# Choosing the temperature for a 3 meV test atom

Suppose you are testing a code that evaluates the second-order self-energy diagram with interacting ("dressed") propagators. A half-filled isolated atom with on-site repulsion $U = 3$ meV makes a good test case, because its exact self-energy is known. You need a temperature at which the diagram should return at least 90% of that exact value.

The curves below come from closed formulas for this atom. The exact propagator is inserted into the diagram once, with no iteration to self-consistency. The result is compared with the exact self-energy $\Sigma$ (beyond the Hartree shift) at the lowest Matsubara frequency, $\omega_0 = \pi k_BT$ with $\hbar = 1$.

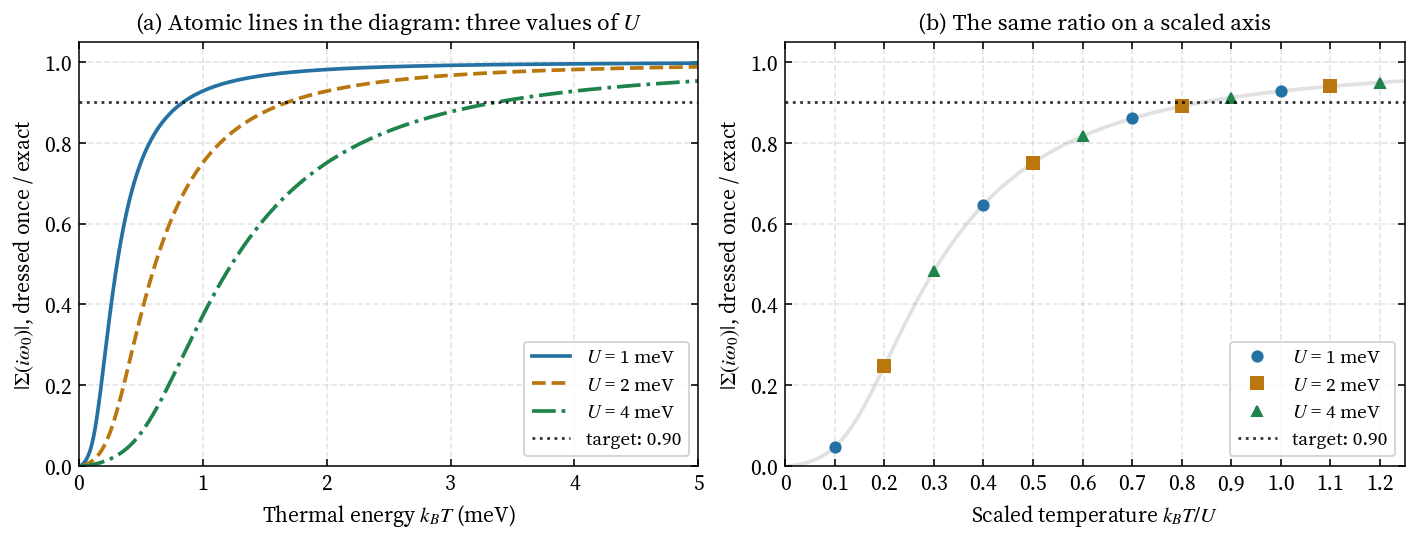

**The lowest temperature for the self-energy**

There is no curve for 3 meV, but none is needed. At half filling, $U$ and $k_BT$ are the only energies in the problem, so the ratio depends on $k_BT/U$ alone. That is why the markers for all three repulsions in panel (b) fall on one grey curve.

In panel (a), the green curve crosses the dotted target line at $k_BT = 3.35 \pm 0.08$ meV. Dividing by its $U$ of 4 meV gives

$$\frac{k_BT}{U} = 0.84 \pm 0.02.$$

Panel (b) offers a check: the crossing must lie between the last marker below the dotted line and the first one above it.

For $U = 3$ meV, the threshold is therefore $k_BT = 2.52 \pm 0.06$ meV. With $k_B = 0.08617$ meV/K,

$$T_{\min} = 29.2 \pm 0.7\ \text{K}.$$

A setting of 30 K lies just above the reading uncertainty.

The threshold lies below $k_BT = U$ because the diagram is tested at $\omega_0$, which is $\pi$ times larger than $k_BT$. The exact self-energy has a single pole at zero energy. Dressing the lines replaces it by poles at $\pm U/2$ and $\pm 3U/2$, with the same total weight. At the threshold $\omega_0 \approx 2.6\,U$, far enough out for the displacement of the poles to matter little. On cooling, $\omega_0$ drops into the range of the pole energies, and the ratio collapses.

**A colder setting, if only the propagator matters**

Your test may compare the propagator $G$ instead of $\Sigma$. At $\omega_0$ its magnitude is

$$|G| = \frac{1}{\omega_0 + |\Sigma|}, \qquad |\Sigma_{\text{exact}}| = \frac{U^2}{4\omega_0}.$$

Try the green triangle at $k_BT/U = 0.6$ in panel (b), and call its height $r$. There, the exact self-energy is only a small part of the denominator:

$$s = \frac{|\Sigma_{\text{exact}}|}{\omega_0} = \frac{1}{4\pi^2(0.6)^2} = 0.070.$$

Since the dressed diagram gives $r|\Sigma_{\text{exact}}|$, it makes $|G|$ too large by the fraction

$$\frac{(1-r)s}{1+rs}.$$

Put in your reading of $r$. An uncertainty of $\pm 0.01$ in that height leads to an error in $|G|$ of $1.2 \pm 0.1\%$. The triangle is clearly below the 90% line, yet the propagator is accurate to almost one percent.

For your atom, this point corresponds to $k_BT = 0.6 \times 3 = 1.8$ meV, or 21 K.

**Which setting to use**

Choose 30 K if the test must recover 90% of the self-energy, and 21 K if an error of about 1.2% in $G(i\omega_0)$ is acceptable. For a different repulsion, multiply either temperature by $U/(3\ \text{meV})$.

The gap between the two settings also tells you what to print in the test. At these temperatures the bare term $\omega_0$ dominates $1/|G|$ and hides most of the diagram's error. A close match in $G$ is therefore weak evidence that the self-energy is right; compare $\Sigma$ directly if the diagram itself is being tested.